\section*{Vibrational wavenumbers from bond lengths: the bond-charge potential and Badger scaling}

Consider a nitrogen process plasma that contains N$_2$ and N$_2^+$ in several valence states. Each electronic state has its own potential curve, with its own equilibrium distance and force constant. Six problems derive a relation between these two quantities and apply it to a model set of such states.

\textbf{Conventions.} $W(R)$ is the energy of a diatomic molecule with its nuclei fixed at separation $R$, nuclear repulsion included. Primes denote derivatives with respect to $R$. The subscript $e$ marks the minimum of the curve, and $k=W''(R_e)$ is the force constant. With reduced mass $\mu$, the spectroscopic constants are wavenumbers:
\begin{equation}
\omega_e=\frac{1}{2\pi c}\sqrt{\frac{k}{\mu}},\qquad
B_e=\frac{h}{8\pi^2c\,\mu R_e^2}. \label{eq:const}
\end{equation}
The vibrational and rotational quantum numbers are $v$ and $J$. The constant $\alpha_e$ is defined by $B_v=B_e-\alpha_e(v+\tfrac12)$ to leading order, where $hcB_v$ multiplies $J(J+1)$ in the energy.

\subsection*{Problem 1: the force constant of a bond charge}

In the Parr--Borkman model, two cores of charge $+qe/2$ sit a distance $R$ apart, and a bond charge $-qe$ sits at the midpoint. The kinetic energy of the bond charge is taken as that of particles in a box whose length is proportional to $R$, so it varies as $1/R^2$. All other energy is a constant $W_0$. Write $W(R)$, find the condition for a minimum, and express $k$ through the Coulomb coefficient.

\textbf{Solution.} The core--core repulsion is $(q/2)^2e^2/(4\pi\varepsilon_0R)$. Each core is at distance $R/2$ from the bond charge and contributes $-q^2e^2/(4\pi\varepsilon_0R)$. The sum of the three terms gives
\begin{equation}
W=W_0+\frac{W_1}{R}+\frac{W_2}{R^2},\qquad
W_1=-\frac{7}{4}\,\frac{q^2e^2}{4\pi\varepsilon_0},\qquad W_2>0. \label{eq:W}
\end{equation}
The first derivative is $W'=-W_1/R^2-2W_2/R^3$. It vanishes at
\begin{equation}
R_e=-\frac{2W_2}{W_1},\qquad\text{so that}\qquad W_2=-\tfrac12W_1R_e. \label{eq:Re}
\end{equation}
The second derivative is $W''=2W_1/R^3+6W_2/R^4$. At $R_e$ the second term equals $-3W_1/R_e^3$, and therefore
\begin{equation}
kR_e^3=-W_1. \label{eq:k}
\end{equation}
Since $W_1<0$, the force constant is positive and the stationary point is a minimum. The kinetic coefficient $W_2$ has dropped out. Hence, if several states share the same $W_1$ and differ in $W_2$, their force constants scale as $R_e^{-3}$. Equation~(\ref{eq:k}) also assigns a bond charge to a state with known $k$ and $R_e$:
\begin{equation}
q=\sqrt{\frac{16\pi\varepsilon_0\,kR_e^3}{7e^2}}. \label{eq:q}
\end{equation}

\subsection*{Problem 2: the shape of the curve}

Find the third and fourth derivatives of (\ref{eq:W}) at $R_e$. Then find $a_1$ and $a_2$ in the Dunham expansion
\begin{equation}
W-W(R_e)=a_0x^2(1+a_1x+a_2x^2+\dots),\qquad x=\frac{R-R_e}{R_e}. \label{eq:dun}
\end{equation}

\textbf{Solution.} Two more differentiations give
\begin{equation}
W'''=-\frac{6W_1}{R^4}-\frac{24W_2}{R^5},\qquad
W''''=\frac{24W_1}{R^5}+\frac{120W_2}{R^6}.
\end{equation}
Insert $W_2=-W_1R_e/2$ and $W_1=-kR_e^3$. The third derivative at $R_e$ becomes $(-6+12)W_1/R_e^4$, and the fourth becomes $(24-60)W_1/R_e^5$. Thus
\begin{equation}
W'''(R_e)=-\frac{6k}{R_e},\qquad W''''(R_e)=\frac{36k}{R_e^2}. \label{eq:d34}
\end{equation}
Comparison of (\ref{eq:dun}) with the Taylor series gives, for any smooth curve with a minimum and $k>0$,
\begin{equation}
a_0=\frac{kR_e^2}{2},\qquad a_1=\frac{R_eW'''(R_e)}{3k},\qquad
a_2=\frac{R_e^2W''''(R_e)}{12k}. \label{eq:agen}
\end{equation}
For the bond-charge curve this means
\begin{equation}
a_1=-2,\qquad a_2=3. \label{eq:a}
\end{equation}
The same result follows from completing the square. With the coefficients expressed through $k$ and $R_e$, the potential is
\begin{equation}
W-W(R_e)=\frac{kR_e^2}{2}\left(1-\frac{R_e}{R}\right)^2
=a_0\left(\frac{x}{1+x}\right)^2, \label{eq:kratzer}
\end{equation}
and the expansion $x^2(1+x)^{-2}=x^2-2x^3+3x^4-\dots$ reproduces (\ref{eq:a}). In the reduced coordinate $x$, all bond-charge curves have the same shape and differ in their energy scale $a_0$.

\subsection*{Problem 3: how vibration changes the rotational constant}

Find $\alpha_e$ for a general $a_1$, to leading order in $B_e/\omega_e$. Then insert the bond-charge value.

\textbf{Solution.} The rotational energy is $hcB_eJ(J+1)/(1+x)^2$. Its contribution linear in $J(J+1)$ is its average over the vibrational state of the non-rotating molecule. Expansion to second order in $x$ gives
\begin{equation}
B_v=B_e\left(1-2\langle x\rangle+3\langle x^2\rangle\right). \label{eq:Bv}
\end{equation}
The mean force vanishes in a stationary bound state. With the cubic term retained, this condition reads $2\langle x\rangle+3a_1\langle x^2\rangle=0$, or
\begin{equation}
\langle x\rangle=-\tfrac32a_1\langle x^2\rangle .
\end{equation}
The average $\langle x^3\rangle$ is zero in a harmonic state by parity, so the terms left out enter at the next order in $B_e/\omega_e$.

For the harmonic oscillator, the mean potential energy is half the total energy. Hence $kR_e^2\langle x^2\rangle=hc\,\omega_e(v+\tfrac12)$. The definitions (\ref{eq:const}) give $kR_e^2=hc\,\omega_e^2/(2B_e)$, and so
\begin{equation}
\langle x^2\rangle=\frac{2B_e}{\omega_e}\left(v+\tfrac12\right).
\end{equation}
Equation (\ref{eq:Bv}) becomes $B_v=B_e[1+3(1+a_1)\langle x^2\rangle]$. The coefficient of $-(v+\tfrac12)$ is
\begin{equation}
\alpha_e=-\frac{6B_e^2}{\omega_e}(1+a_1). \label{eq:alphagen}
\end{equation}
With $a_1=-2$,
\begin{equation}
\alpha_e=\frac{6B_e^2}{\omega_e}. \label{eq:alpha}
\end{equation}
The sign has a direct reading. Vibration alone raises the average of $1/R^2$ through $\langle x^2\rangle$, while the cubic term stretches the mean bond length. For $a_1<-1$ the stretching wins and $B_v$ falls with $v$.

\subsection*{Problem 4: a check from closed-form energy levels}

Let (\ref{eq:kratzer}) hold for all $R>0$. Solve the radial Schr\"odinger equation and recover (\ref{eq:alpha}) without using averages.

\textbf{Solution.} Put $z=R/R_e$, let $E$ be the energy above the minimum, and define $\gamma=\omega_e/(2B_e)$. From (\ref{eq:const}), $a_0=hcB_e\gamma^2$. Division of the radial equation by $a_0$ gives
\begin{equation}
-\frac{1}{\gamma^2}\frac{d^2u}{dz^2}+\left[1-\frac2z+\frac{\lambda(\lambda-1)}{\gamma^2z^2}\right]u=\frac{E}{a_0}u, \label{eq:rad}
\end{equation}
where $\lambda(\lambda-1)=\gamma^2+J(J+1)$. The root that is regular at the origin is
\begin{equation}
\lambda=\tfrac12+\sqrt{\gamma^2+(J+\tfrac12)^2}.
\end{equation}
Write $u=z^\lambda e^{-\beta z}\sum_jc_jz^j$ with $\beta^2=\gamma^2(1-E/a_0)$. Equation (\ref{eq:rad}) then requires
\begin{equation}
(j+1)(j+2\lambda)\,c_{j+1}=2\left[\beta(j+\lambda)-\gamma^2\right]c_j .
\end{equation}
A series that does not end grows as $e^{2\beta z}$, apart from powers of $z$, and cannot be normalised. It ends at $j=v$ if $\beta=\gamma^2/(v+\lambda)$. The bound levels are therefore
\begin{equation}
\frac{E}{a_0}=1-\frac{\gamma^2}{\left[v+\frac12+\sqrt{\gamma^2+(J+\frac12)^2}\,\right]^2}. \label{eq:levels}
\end{equation}
Let $s=v+\tfrac12$ and $p=(J+\tfrac12)^2=J(J+1)+\tfrac14$. Expansion in $1/\gamma$ gives
\begin{equation}
\frac{E}{a_0}=\frac{2s}{\gamma}+\frac{p-3s^2}{\gamma^2}+\frac{4s^3-3sp}{\gamma^3}+\dots
\end{equation}
Multiplication by $a_0/(hc)=B_e\gamma^2$ turns the first term into $\omega_es$. The second term supplies the rotational energy and the anharmonic term $-3B_es^2$, so $\omega_ex_e=3B_e$ to this order. The product $sp$ appears with the coefficient $-3B_e/\gamma=-6B_e^2/\omega_e$. This confirms (\ref{eq:alpha}), including its sign.

\subsection*{Problem 5: from a fixed $W_1$ to Badger's form}

Badger's form replaces the cube law by
\begin{equation}
k=\frac{A}{(R_e-d)^3}, \label{eq:badger}
\end{equation}
with $A>0$ and $d<R_e$ common to a family of states. (a) Find the change of $\omega_e$ with $R_e$. (b) Find $d$ from two states. (c) Show that (\ref{eq:badger}) alone does not fix $\alpha_e$.

\textbf{Solution.} (a) For a common reduced mass, (\ref{eq:const}) gives $\ln\omega_e=\text{constant}-\tfrac32\ln(R_e-d)$. Differentiation yields
\begin{equation}
\frac{d\omega_e}{\omega_e}=-\frac32\,\frac{dR_e}{R_e-d}. \label{eq:diff}
\end{equation}
In this equation the $d$ in front of $\omega_e$ and $R_e$ is the differential sign, while the $d$ in the last denominator is Badger's length. For a finite step from state 1 to state 2,
\begin{equation}
\frac{\omega_2}{\omega_1}=\left(\frac{R_1-d}{R_2-d}\right)^{3/2}. \label{eq:finite}
\end{equation}
For $d=0$ and $A=-W_1$, equation (\ref{eq:badger}) reduces to the bond-charge law (\ref{eq:k}). A positive $d$ makes the denominator in (\ref{eq:diff}) smaller, so the same stretch lowers $\omega_e$ by a larger fraction.

(b) Let $\rho=(\omega_1/\omega_2)^{2/3}$. Equation (\ref{eq:finite}) becomes $R_2-d=\rho(R_1-d)$, which is linear in $d$:
\begin{equation}
d=\frac{\rho R_1-R_2}{\rho-1}. \label{eq:d}
\end{equation}
For $R_2>R_1$ and $\omega_2<\omega_1$, the length $d$ is positive if $\rho>R_2/R_1$. This is the case in which $\omega_e$ falls faster than $R_e^{-3/2}$.

(c) Two families of curves satisfy (\ref{eq:badger}). In family I, each state keeps the bond-charge curve (\ref{eq:W}), but its Coulomb coefficient depends on the state:
\begin{equation}
W_1=-A\left(\frac{R_e}{R_e-d}\right)^3.
\end{equation}
Then $a_1=-2$, and (\ref{eq:alpha}) holds. In family II, the distance itself is shifted:
\begin{equation}
W=W_0-\frac{A}{R-d}+\frac{C}{(R-d)^2},\qquad R>d,
\end{equation}
with a common $A$ and a $C>0$ that depends on the state. Derivatives with respect to $R$ and $R-d$ are equal, so Problems 1 and 2 apply with $R_e$ replaced by $R_e-d$. Thus $k(R_e-d)^3=A$ and $W'''(R_e)=-6k/(R_e-d)$. Equation (\ref{eq:agen}) gives $a_1=-2R_e/(R_e-d)$, and (\ref{eq:alphagen}) gives
\begin{equation}
\alpha_e^{\mathrm{II}}=\frac{6B_e^2}{\omega_e}\,\frac{R_e+d}{R_e-d}. \label{eq:alphaII}
\end{equation}
The two families share every $k$ and $R_e$ but differ in $\alpha_e$ when $d\ne0$. A correlation between force constants and bond lengths therefore tests the curvature at the minima and leaves the cubic term open.

\subsection*{Problem 6: model valence states of N$_2$ and N$_2^+$}

Take two neutral states, N-a and N-b, and two ion states, I-a and I-b. Their bond lengths and the two neutral wavenumbers are assumed parameters of a model:

\begin{center}
\begin{tabular}{lcc}
State & assumed $R_e$ (\AA) & assumed $\omega_e$ (cm$^{-1}$)\\ \hline
N-a & 1.10 & 2350\\
N-b & 1.30 & 1450\\
I-a & 1.12 & to be found\\
I-b & 1.17 & to be found
\end{tabular}
\end{center}

The atomic mass is 14.003 amu, and $\mu$ is half of it for both charge states. The model places all four states in one Badger family. (a) Test whether the neutral pair can share one $W_1$. (b) Find $d$ and $A$. (c) Predict the ion wavenumbers. (d) Find the two candidate values of $\alpha_e$ for N-a. (e) A made-up reading assigns $\omega_e=1900$ cm$^{-1}$ to a further ion state of the family. Find its bond length.

\textbf{Solution.} (a) Inversion of (\ref{eq:const}) gives $k=\mu(2\pi c\,\omega_e)^2$. The force constants are 2280 N/m for N-a and 867 N/m for N-b. The products $kR_e^3$ are 189 eV\,\AA\ and 119 eV\,\AA. They differ, so a common $W_1$ is excluded for this pair. In the language of Problem 1, the bond charge from (\ref{eq:q}) falls from $q=2.74$ in N-a to $q=2.17$ in N-b.

(b) The wavenumber ratio gives $\rho=1.380$, which exceeds $R_2/R_1=1.182$. The length $d$ is therefore positive, and (\ref{eq:d}) yields
\begin{equation}
d=0.573\ \text{\AA},\qquad A=k_1(R_1-d)^3=20.8\ \text{eV\,\AA}.
\end{equation}
The same $A$ follows from N-b, because $d$ was chosen to make the two values equal.

(c) Equation (\ref{eq:finite}), with N-a as the reference, gives the ion wavenumbers in the second column below. The third column uses (\ref{eq:diff}) as a linear step from N-a. The fourth sets $d=0$ and keeps the $W_1$ of N-a.

\begin{center}
\begin{tabular}{lccc}
State & Badger (cm$^{-1}$) & linear step (cm$^{-1}$) & $d=0$ (cm$^{-1}$)\\ \hline
I-a & 2222 & 2216 & 2287\\
I-b & 1949 & 1881 & 2142
\end{tabular}
\end{center}

The linear values are lower than the Badger values. With $y=(R_e-R_1)/(R_1-d)$, the finite ratio is $(1+y)^{-3/2}$. This function is convex and lies above its tangent $1-\tfrac32y$ for every $y>0$. The values for $d=0$ are higher than the Badger values, because a positive $d$ increases the relative change of the effective length $R_e-d$.

The step from N-a to the longer bonds of the ions is plotted as $\omega_e$ against $R_e$ for the Badger relation (\ref{eq:finite}) with $d=0.573$ \AA, for the linear step with the same $d$, and for $d=0$. All three curves pass through N-a, where $R_1=1.10$ \AA\ and $\omega_1=2350$ cm$^{-1}$ are held fixed, and they separate as the bond lengthens from I-a to I-b. Only the Badger curve also meets N-b, the state that was used to fix $d$.

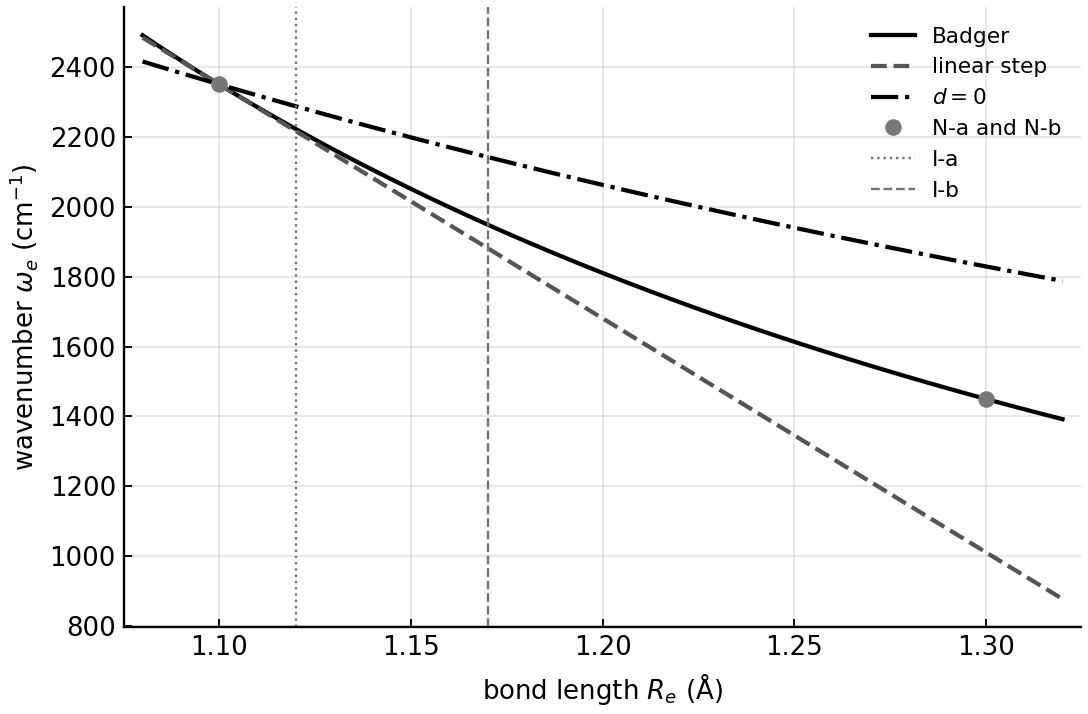

Near N-a, equation (\ref{eq:diff}) converts a stretch of one hundredth of an {\aa}ngstr\"om into a drop of 66.9 cm$^{-1}$. This is the sensitivity of the predicted wavenumber to an error in the bond length.

(d) The rotational constant of N-a is $B_e=1.99$ cm$^{-1}$. Families I and II give
\begin{equation}
\alpha_e^{\mathrm I}=0.0101\ \text{cm}^{-1},\qquad
\alpha_e^{\mathrm{II}}=0.0321\ \text{cm}^{-1}.
\end{equation}
For family I, the levels (\ref{eq:levels}) with $v=0,1$ and $J=0,1$ give the drop in rotational constant directly. It is 0.0100 cm$^{-1}$ and agrees with $\alpha_e^{\mathrm I}$ within 1 percent. The ratio of the two candidates is 3.18, so a value of $\alpha_e$ from resolved rotational lines can distinguish the two families, although their force constants are identical.

(e) Solving (\ref{eq:finite}) for the second bond length gives
\begin{equation}
R_e=d+(R_1-d)\left(\frac{\omega_1}{\omega_e}\right)^{2/3}=1.18\ \text{\AA}.
\end{equation}
This distance rests on three premises: the assumed neutral pair, the common reduced mass, and the membership of the ion state in the same Badger family. Under these premises, two reference states fix $A$ and $d$, and each further state needs one datum, either $R_e$ or $\omega_e$, to determine the other.